# Capillary-wave broadening of a block copolymer interface

Thermal undulations make the averaged composition profile of an interface broader than its local profile. For one interface in a lamellar A–B diblock melt of period $D$, the gradient of the averaged profile has the variance

$$s^2=\frac{\pi^2w^2}{48}+\frac{k_BT}{2\pi\gamma}\ln\frac{q_{\max}}{q_{\min}}. \tag{1}$$

Here $w$ is the intrinsic width, $\gamma$ the interfacial tension, $k_BT$ the thermal energy, and $q_{\min}$ and $q_{\max}$ bound the wave numbers of the undulations. Each comment below supplies one piece of this statement.

**1. Beside "one interface": the premises.**

Let $z$ be the coordinate normal to the lamellae, $\mathbf r=(x,y)$ the position in their plane, and $\phi$ the volume fraction of A. Four premises fix the range of validity.

- **P1.** The melt is incompressible and strongly segregated. The domains are thick enough for each interface to be treated alone, with $\phi\to0$ as $z\to-\infty$ and $\phi\to1$ as $z\to+\infty$. Both blocks have the statistical segment length $b$ and segment number density $\rho_0$, and their Flory–Huggins parameter is $\chi>0$. The free energy is taken to be a mixing term plus a square-gradient term:

$$F=\rho_0k_BT\int\left[\chi\,\phi(1-\phi)+\frac{b^2\,|\nabla\phi|^2}{24\,\phi(1-\phi)}\right]d^2r\,dz. \tag{2}$$

- **P2.** An undulation shifts the flat equilibrium profile $\phi_0$ rigidly along $z$, so that $\phi=\phi_0(z-h(\mathbf r))$ with a single-valued height $h$.
- **P3.** The height contains the wave numbers $q_{\min}\le q\le q_{\max}$ and no others. We choose $q_{\max}=2\pi/w$ and $q_{\min}=2\pi/D$, with $D>w$. Ripples shorter than the intrinsic width and bending on scales longer than the period are thus excluded from $h$.
- **P4.** The Fourier amplitudes of $h$ are classical variables with the Boltzmann weight $e^{-F/k_BT}$. The interface spans a periodic square of side $L\gg D$.

**2. Beside "intrinsic width": which length $w$ is.**

For a flat interface the integrand of (2) does not contain $z$ explicitly. The Euler–Lagrange equation therefore has a first integral: the gradient term minus the mixing term is constant. Both terms are non-negative, so a nonzero constant would make $F$ infinite. Hence the two terms are equal at every $z$, and the rising solution obeys

$$\phi_0'=\frac4w\,\phi_0(1-\phi_0),\qquad w=\frac{2b}{\sqrt{6\chi}}. \tag{3}$$

Separating variables, with $\phi_0(0)=1/2$, gives $\ln[\phi_0/(1-\phi_0)]=4z/w$, or

$$\phi_0(z)=\frac12\left[1+\tanh\frac{2z}{w}\right],\qquad g(z)\equiv\phi_0'(z)=\frac1w\,\operatorname{sech}^2\frac{2z}{w}. \tag{4}$$

This fixes the convention: $w=1/\phi_0'(0)$ is the distance over which the tangent at the midpoint rises from 0 to 1.

**3. Beside "tension": two equal halves.**

The tension is the free energy of the flat interface per unit area. Since the two terms of (2) are equal, it is twice the mixing contribution. By (3), $\phi_0(1-\phi_0)=w\phi_0'/4$, whose integral over $z$ is $w/4$. Thus

$$\gamma=2\rho_0k_BT\chi\,\frac w4=\rho_0b\,k_BT\sqrt{\frac\chi6}. \tag{5}$$

The mixing term and the gradient term each supply $\gamma/2$.

**4. Beside $\pi^2/48$: the variance of a gradient.**

The gradient $g$ is positive, even and of unit integral, so it is a probability density with zero mean. With $u=2z/w$ its variance is

$$s_0^2=\int_{-\infty}^{\infty}z^2g(z)\,dz=\frac{w^2}{8}\int_{-\infty}^{\infty}u^2\operatorname{sech}^2u\,du.$$

Fold the integral onto $u>0$ and integrate by parts, using $\operatorname{sech}^2u=-\frac{d}{du}\frac{2}{e^{2u}+1}$. The boundary terms vanish. Then expand $1/(e^{2u}+1)$ in powers of $e^{-2u}$ and integrate term by term, which is allowed because the integrated series converges absolutely:

$$\int_{-\infty}^{\infty}u^2\operatorname{sech}^2u\,du=8\int_0^\infty\frac{u\,du}{e^{2u}+1}=2\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{6}.$$

Therefore

$$s_0^2=\frac{\pi^2w^2}{48}. \tag{6}$$

The coefficient belongs to the convention of (4). For the same profile written with $\tanh(z/\xi)$, where $\xi=w/2$, the variance reads $\pi^2\xi^2/12$.

**5. Beside "capillary": why the same $\gamma$ resists undulation.**

Under P2 the chain rule gives $|\nabla\phi|^2=\phi_0'^2\,(1+|\nabla h|^2)$. At each $\mathbf r$, change the integration variable in (2) from $z$ to $z-h(\mathbf r)$. The mixing term still contributes $\gamma/2$ per unit area, while the gradient term contributes $(\gamma/2)(1+|\nabla h|^2)$. The excess over the flat state is

$$\Delta F=\frac\gamma2\int|\nabla h|^2\,d^2r. \tag{7}$$

No expansion in the slope was made. For comparison, rotating the flat profile to a slope $m$ costs $\gamma\sqrt{1+m^2}$ per unit projected area, whereas the rigid shift costs $\gamma(1+m^2/2)$. The two agree through order $m^2$, so at small slopes (7) is the tension times the added area.

**6. Beside "undulations": why they are independent and Gaussian.**

Write $h(\mathbf r)=\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$, with the components of $\mathbf q$ integer multiples of $2\pi/L$. Because $h$ is real, $h_{-\mathbf q}=h_{\mathbf q}^*$. The free variables are therefore the real and imaginary parts of $h_{\mathbf q}=\alpha_{\mathbf q}+i\beta_{\mathbf q}$ for one member of each pair $\pm\mathbf q$. A primed sum runs over these members. Orthogonality of the plane waves turns (7) into

$$\Delta F=\frac{\gamma L^2}{2}\sum_{\mathbf q}q^2|h_{\mathbf q}|^2=\gamma L^2{\sum_{\mathbf q}}'q^2\left(\alpha_{\mathbf q}^2+\beta_{\mathbf q}^2\right).$$

The Boltzmann weight of P4 now factorises into one Gaussian for each real variable. The variables are independent and have zero mean. A weight $e^{-cx^2}$ has variance $1/(2c)$, so

$$\langle\alpha_{\mathbf q}^2\rangle=\langle\beta_{\mathbf q}^2\rangle=\frac{k_BT}{2\gamma L^2q^2},\qquad\langle|h_{\mathbf q}|^2\rangle=\frac{k_BT}{\gamma L^2q^2}. \tag{8}$$

**7. Beside the logarithm: counting the modes.**

The local height is

$$h(\mathbf r)=2{\sum_{\mathbf q}}'\left(\alpha_{\mathbf q}\cos\mathbf q\cdot\mathbf r-\beta_{\mathbf q}\sin\mathbf q\cdot\mathbf r\right).$$

As a sum of independent Gaussian variables it is itself Gaussian, with the density

$$P(h)=\frac{e^{-h^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}}.$$

Its variance is $\sigma^2=4\sum'\langle\alpha_{\mathbf q}^2\rangle=\sum_{\mathbf q}\langle|h_{\mathbf q}|^2\rangle$ at every $\mathbf r$. Each wave vector occupies an area $(2\pi/L)^2$ of the $\mathbf q$ plane, and for $L\gg D$ the sum becomes an integral over the ring allowed by P3:

$$\sigma^2=\frac{L^2}{(2\pi)^2}\int_{q_{\min}}^{q_{\max}}\frac{k_BT}{\gamma L^2q^2}\,2\pi q\,dq=\frac{k_BT}{2\pi\gamma}\ln\frac{q_{\max}}{q_{\min}}. \tag{9}$$

The size $L$ cancels, and every octave of wave numbers contributes the same amount. The same count with an extra weight $q^2$ gives the mean-square slope,

$$\langle|\nabla h|^2\rangle=\frac{k_BT}{4\pi\gamma}\left(q_{\max}^2-q_{\min}^2\right). \tag{10}$$

**8. Beside the plus sign: why variances add.**

By P2 the thermally averaged profile is $\bar\phi(z)=\int\phi_0(z-h)P(h)\,dh$. Differentiating under the integral shows that its gradient is a convolution:

$$\bar g(z)\equiv\bar\phi'(z)=\int g(z-h)\,P(h)\,dh. \tag{11}$$

It is even and has unit integral, because $g$ and $P$ have both properties. In its second moment substitute $z=\zeta+h$:

$$s^2=\int z^2\,\bar g(z)\,dz=\iint\left(\zeta^2+2\zeta h+h^2\right)g(\zeta)P(h)\,d\zeta\,dh=s_0^2+\sigma^2.$$

The cross term is a product of two zero means and vanishes. This step uses the rigid shift and the first two moments of $P$, but not its Gaussian shape. Inserting (6) and (9) proves (1). With the cutoffs of P3 and with (3) and (5),

$$s^2=\frac{\pi^2b^2}{72\chi}+\frac{\sqrt{6/\chi}}{2\pi\rho_0b}\,\ln\frac Dw. \tag{12}$$

**9. Beside the cutoffs: what their choice means.**

The cutoffs are premises. By (9), multiplying their ratio by a factor $\lambda$ adds $(k_BT/2\pi\gamma)\ln\lambda$ to $s^2$ and leaves the intrinsic term unchanged.

The lower cutoff can be replaced by a restoring force. Admit all $q<q_{\max}$ and add an energy $(\gamma\kappa^2/2)\int h^2\,d^2r$ to (7), where $\kappa$ is an inverse length. Then $q^2$ becomes $q^2+\kappa^2$ in (8), and

$$\sigma^2=\frac{k_BT}{2\pi\gamma}\int_0^{q_{\max}}\frac{q\,dq}{q^2+\kappa^2}=\frac{k_BT}{2\pi\gamma}\left[\ln\frac{q_{\max}}{\kappa}+\frac12\ln\left(1+\frac{\kappa^2}{q_{\max}^2}\right)\right].$$

For $\kappa\ll q_{\max}$ this reduces to (9) with $q_{\min}=\kappa$. In that limit, choosing $q_{\min}=2\pi/D$ is equivalent to tying the interface to its mean plane with a stiffness $\gamma(2\pi/D)^2$ per unit area.

**10. Beside "broader": turning a variance into a width.**

Define $W_{\rm var}$ as the width of the tanh profile whose gradient has the variance $s^2$. By (6),

$$W_{\rm var}^2=\frac{48}{\pi^2}s^2=w^2+\frac{48}{\pi^2}\sigma^2. \tag{13}$$

Alternatively, apply the tangent construction of comment 2 to the averaged profile and define $W_{\rm tan}=1/\bar g(0)$. By (4) and (11),

$$\frac1{W_{\rm tan}}=\frac1w\int\operatorname{sech}^2\!\left(\frac{2h}{w}\right)P(h)\,dh. \tag{14}$$

Both widths exceed $w$ when $\sigma>0$, the second because $\operatorname{sech}^2u<1$ for $u\ne0$. They would coincide if $\bar\phi$ were again a tanh profile.

**11. Beside the result: a numerical illustration.**

Take lamellae of polystyrene-*block*-poly(2-vinylpyridine), PS-*b*-P2VP, with a period of 24 nm at 450 K. Model them by domains of equal thickness, with the assumed round parameters $\chi$ = 0.1, $b$ = 0.7 nm and $\rho_0$ = 6 nm⁻³. The results below belong to this model and are not measured properties of the polymer.

| Quantity | From | Value |
|---|---|---|
| Intrinsic width $w$ | (3) | 1.81 nm |
| Tension $\gamma$ | (5) | 3.37 mJ/m² |
| Upper cutoff $q_{\max}$ | P3 | 3.48 nm⁻¹ |
| Lower cutoff $q_{\min}$ | P3 | 0.262 nm⁻¹ |
| Prefactor $k_BT/2\pi\gamma$ | (9) | 0.294 nm² |
| Logarithm $\ln(D/w)$ | (9) | 2.59 |
| Intrinsic variance $s_0^2$ | (6) | 0.672 nm² |
| Height variance $\sigma^2$ | (9) | 0.759 nm² |
| Total variance $s^2$ | (1) | 1.43 nm² |

The mean-square slope (10) is 1.76. It exceeds 1, so these values rest on the rigid shift of P2 and cannot be read as a small-slope expansion of the area. Halving $q_{\max}$ lowers the mean-square slope to 0.433, while $s$ falls by 7.4 percent.

With the cutoffs of P3, the undulations supply 53 percent of the total variance. They raise the standard deviation of the gradient from 0.820 nm to 1.20 nm, about a tenth of the 12 nm between neighbouring interfaces. The intrinsic width of 1.81 nm becomes $W_{\rm var}$ = 2.64 nm by (13) and $W_{\rm tan}$ = 2.92 nm by (14). These two widths differ, so the broadened profile of the model is no longer a tanh.

The plot below shows the intrinsic gradient $g$ of (4), the averaged gradient $\bar g$ of (11) and the gradient of a tanh profile of width $W_{\rm var}$, for $w$ = 1.81 nm and $\sigma$ = 0.871 nm. The undulations spread the same unit area over a wider range and lower the peak from $1/w$ = 0.553 nm⁻¹ to $1/W_{\rm tan}$ = 0.342 nm⁻¹. The gradient of the tanh profile has the same variance as $\bar g$ but narrower shoulders and a higher peak, $1/W_{\rm var}$ = 0.379 nm⁻¹.

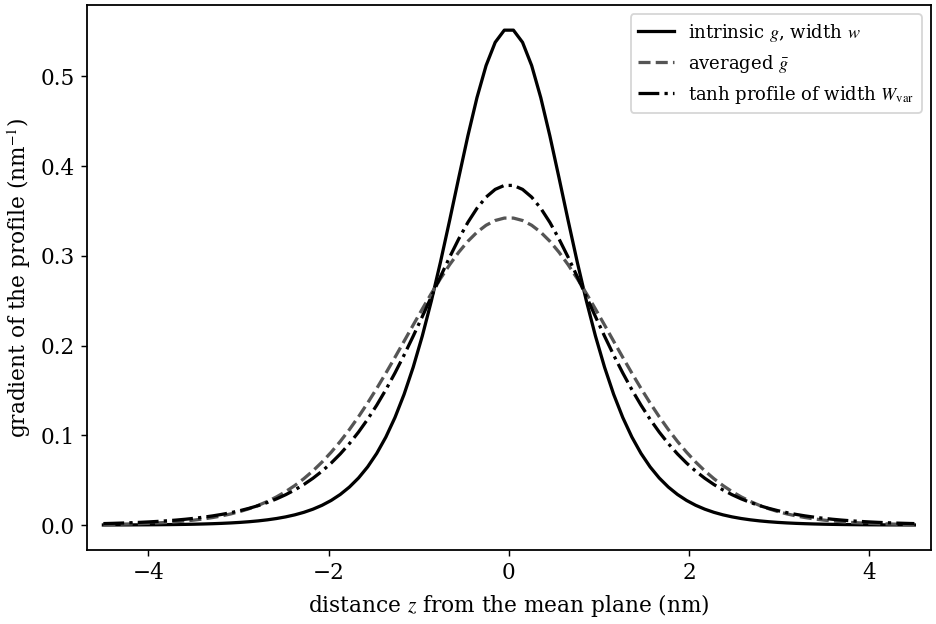

